# Berry flux between two Weyl nodes

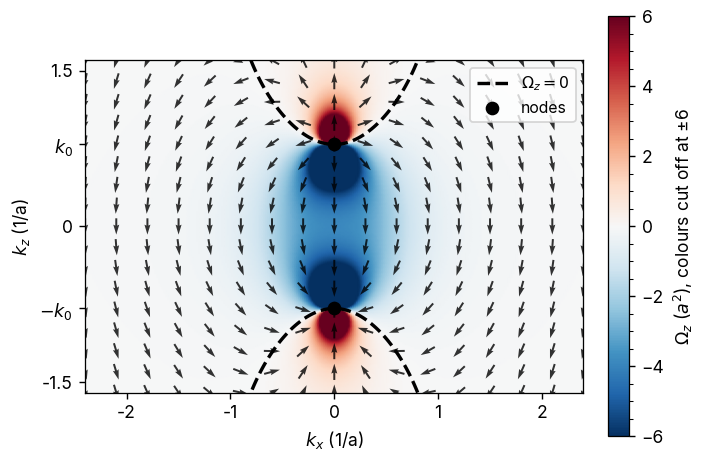

The map shows the lower-band Berry curvature $\mathbf\Omega$ of a two-node lattice model, on the slice $k_y=0$. Arrows give direction only. $C(k_z)$ is the flux of $\Omega_z$ through a full plane of fixed $k_z$, divided by $2\pi$.

**1. Which node is the source of curvature?**

Compare the arrows just above and just below each black dot. At one node both point away from it; at the other both point towards it. The source has chirality $+1$, the sink $-1$.

**2. What happens to $C$ when a plane is raised through the upper node?**

Enclose the node between two planes. The side faces cancel by zone periodicity, so the monopole's flux of $2\pi$ must appear as a difference between the planes: $C$ rises by one. The plane at $k_z=\pi/a$ is trivial, which fixes the values: $C=0$ above the node and $-1$ between the nodes.

**3. If $C=0$ above the node, why is there a red spot?**

Just above the node, half the monopole's flux passes upward through the plane, contributing $+\tfrac12$ within an ever smaller spot. The rest of the plane must supply $-\tfrac12$. It does so beyond the dashed line, where the curvature is faint but the area large. Just below the node the spot has changed sign while this background has hardly moved: $-\tfrac12-\tfrac12=-1$.

**4. What does the bend of the dashed line measure?**

A purely linear Weyl cone, with its axes along the crystal's, would have $\Omega_z=0$ on a flat plane through the node. Here the in-plane mass term $m(2-\cos k_xa-\cos k_ya)$ competes with the hopping $t_z$ along $z$. On the dashed line,

$$\frac{m}{t_z}=\frac{(\cos k_0a-\cos k_za)\cos k_xa}{1-\cos k_xa}.$$

Read $k_x$ where the line leaves the upper edge, at $k_z=1.6/a$, and use $k_0=0.79/a$. The result is about 1.7: the curve's shape gives a ratio of energies that the node positions alone do not contain.

Cost: a run of the calculation behind this took 0.56 s on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
